\section{Surface-diffusion capture zone of an isolated recombination site}

\subsection*{Model and conventions}

Hydrogen atoms strike a quartz wall at 200 K with flux $J$ (atoms per area and time). A fraction $s$ enters a weakly bound state. There each atom diffuses with coefficient $D_s$ and desorbs at rate $1/\tau$. Its diffusion length is defined as
\begin{equation}
L=\sqrt{D_s\tau}.
\label{eq:length}
\end{equation}
A recombination site is a disk of radius $a$. Every weakly bound atom that reaches its rim is captured and does not return to the gas as an atom. Weakly bound atoms do not react with one another, and the diffusion equation is used down to $r=a$.

Let $\mathcal R$ be the rate at which one site collects atoms by surface diffusion. Sites of areal density $N_s$, so sparse that each may be treated as isolated, contribute
\begin{equation}
g=\frac{N_s\mathcal R}{J}
\label{eq:g}
\end{equation}
to the probability that an incident atom is lost. Atoms that strike the disks directly are counted separately.

For the numbers, isotropic, uncorrelated hops of length $d$ are assumed, with barrier $E_d$ for hopping, energy $E_a$ for desorption and the same prefactor $\nu$ for both:
\begin{equation}
D_s=\frac{\nu d^2}{4}\,e^{-E_d/k_BT},\qquad
\tau=\frac{1}{\nu}\,e^{E_a/k_BT}.
\end{equation}
The prefactor cancels in Eq.~\eqref{eq:length}:
\begin{equation}
L=\frac d2\exp\!\left(\frac{E_a-E_d}{2k_BT}\right).
\end{equation}
The hop length is assumed equal to the lattice constant of alpha-quartz along its $a$ axis, 4.9137 \AA{} at 298 K (compiled value, Sutter 2016). Further assumed parameters are $E_a=$ 0.30 eV, $E_d=$ 0.14 eV, $a=$ 0.5 nm, $s=$ 0.5 and $N_s=$ 10 $\mu\mathrm{m}^{-2}$. They give $L=$ 25.5 nm. The length $N_s^{-1/2}=$ 316 nm exceeds ten diffusion lengths. All results below for $g$ belong to this model.

\subsection*{A wrong attempt}

\textbf{The following argument is wrong, and so is its result.}

During its stay on the surface an atom explores a distance $L$. Hence every weakly bound atom that lands within $L$ of the site is captured, and every atom that lands farther away desorbs first. The capture area is therefore
\begin{equation}
A_{\mathrm{wrong}}=\pi L^2 .
\label{eq:wrongarea}
\end{equation}
Multiplication by the supply $sJ$ and use of Eq.~\eqref{eq:g} give
\begin{equation}
\mathcal R_{\mathrm{wrong}}=\pi L^2sJ,\qquad
g_{\mathrm{wrong}}=N_s s\pi L^2 .
\label{eq:wrongg}
\end{equation}
With the parameters above, $g_{\mathrm{wrong}}=$ 1.02\,\%.

\subsection*{The symptom}

The radius $a$ has disappeared from Eq.~\eqref{eq:wrongg}. A site with $a\gg L$ shows that this cannot be right. Its rim is locally straight, so the density $n$ of weakly bound atoms depends on the distance $x$ from the rim alone:
\begin{equation}
D_s\frac{d^2n}{dx^2}-\frac n\tau+sJ=0,\qquad n(0)=0 .
\end{equation}
The bounded solution is $n=sJ\tau(1-e^{-x/L})$. The rim collects $D_sn'(0)=sJL$ per unit length, and the whole site collects
\begin{equation}
\mathcal R\simeq2\pi aLsJ\qquad(a\gg L).
\label{eq:edge}
\end{equation}
This rate grows with $a$, while $\mathcal R_{\mathrm{wrong}}$ stays fixed.

\subsection*{The faulty line}

The error enters with the sentence that leads to Eq.~\eqref{eq:wrongarea}. It replaces a capture probability by a step: one inside the circle of radius $L$, zero outside. Let $P(r)$ be the probability that an atom landing at distance $r$ from the centre is captured before it desorbs. Diffusion with loss rate $1/\tau$ gives
\begin{equation}
L^2\left(\frac{d^2P}{dr^2}+\frac1r\frac{dP}{dr}\right)=P,\qquad
P(a)=1,\quad P(\infty)=0 .
\end{equation}
Its solutions are the modified Bessel functions $I_0(r/L)$ and $K_0(r/L)$. The condition at infinity removes $I_0$, and the condition at the rim fixes the factor:
\begin{equation}
P(r)=\frac{K_0(r/L)}{K_0(a/L)} .
\label{eq:probability}
\end{equation}
In the model, an atom landing at $r=L$ is captured with probability 0.104. Of all captured atoms, 60.2\,\% land outside the circle $r=L$. Both halves of the faulty sentence therefore fail.

\subsection*{The mended derivation}

Around an isolated site the steady density obeys
\begin{equation}
D_s\left(\frac{d^2n}{dr^2}+\frac1r\frac{dn}{dr}\right)-\frac n\tau+sJ=0,
\end{equation}
with $n(a)=0$ and $n\to sJ\tau$ far away. The solution is
\begin{equation}
n(r)=sJ\tau\left[1-\frac{K_0(r/L)}{K_0(a/L)}\right].
\end{equation}
The collection rate is the inward diffusion current through the rim. Since $K_0'(x)=-K_1(x)$ and $D_s\tau=L^2$,
\begin{equation}
\mathcal R=2\pi aD_s\left.\frac{dn}{dr}\right|_{r=a}
=2\pi aLsJ\,\frac{K_1(a/L)}{K_0(a/L)} .
\label{eq:rate}
\end{equation}
The corresponding capture area and loss probability are
\begin{equation}
A=\frac{\mathcal R}{sJ}=2\pi aL\frac{K_1(a/L)}{K_0(a/L)},\qquad
g=N_s sA .
\label{eq:result}
\end{equation}

An atom balance confirms the current. Outside the disk, adsorption exceeds desorption by $sJ-n/\tau=sJP(r)$ per unit area, and this excess must reach the rim:
\begin{equation}
\mathcal R=sJ\int_a^\infty2\pi rP(r)\,dr .
\end{equation}
The identity $\frac{d}{dx}[xK_1(x)]=-xK_0(x)$ turns the integral into Eq.~\eqref{eq:rate}.

For $a\gg L$ the ratio $K_1/K_0$ tends to one, which restores Eq.~\eqref{eq:edge}. For $a\ll L$, the limits $xK_1(x)\to1$ and $K_0(x)\simeq\ln(2/x)-\gamma_E$, with Euler's constant $\gamma_E$, give
\begin{equation}
A\simeq\frac{2\pi L^2}{\ln(2L/a)-\gamma_E}\qquad(a\ll L).
\label{eq:small}
\end{equation}
The factor $L^2$ survives, but the logarithm carries the site size. At fixed $L$ the capture area tends to zero as $a\to0$.

\subsection*{Size of the error}

Division of the wrong area by the mended one gives
\begin{equation}
\frac{g_{\mathrm{wrong}}}{g}=\frac{K_0(x)}{2xK_1(x)},\qquad x=\frac aL .
\label{eq:error}
\end{equation}
Its derivative is
\begin{equation}
\frac{d}{dx}\frac{K_0}{2xK_1}=\frac{K_0^2-K_1^2}{2xK_1^2}<0,
\end{equation}
because $K_1(x)>K_0(x)$ for $x>0$. The ratio falls through one at $a/L=$ 0.166. Below this value the attempt overestimates the loss; above it, the attempt underestimates the loss.

The division in Eq.~\eqref{eq:error} compares two capture areas, plotted here in units of $\pi L^2$ against $a/L$ together with the straight-rim limit $2\pi aL$ from Eq.~\eqref{eq:edge}. The mended area rises with site radius and crosses the constant wrong value at $a/L=$ 0.166. For large sites it approaches the straight-rim limit, while for small sites it falls much more slowly than that limit.

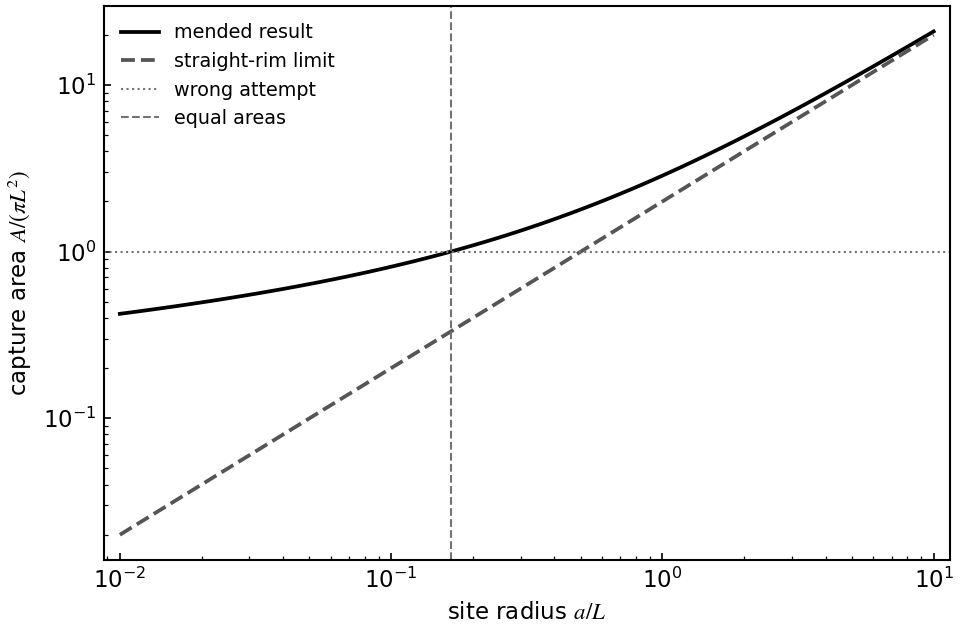

For hydrogen on the model quartz surface at 200 K, $a/L=$ 0.0196. Equation~\eqref{eq:result} gives $g=$ 0.504\,\%, against 1.02\,\% from the attempt. The wrong result is too large by a factor of 2.03. Larger sites at the same $L$, $s$ and $N_s$ give:

\begin{center}
\begin{tabular}{cccc}
\hline
$a$ (nm) & $g$ (\%) & $g_{\mathrm{wrong}}$ (\%) & $g_{\mathrm{wrong}}/g$\\
\hline
0.5 & 0.504 & 1.02 & 2.03\\
1.0 & 0.606 & 1.02 & 1.68\\
2.0 & 0.758 & 1.02 & 1.35\\
\hline
\end{tabular}
\end{center}

The mended loss probability rises with site radius, whereas the wrong column cannot respond. For the smallest site, direct impacts on the disk would add at most $N_s\pi a^2$, which is 0.156\,\% of $g$.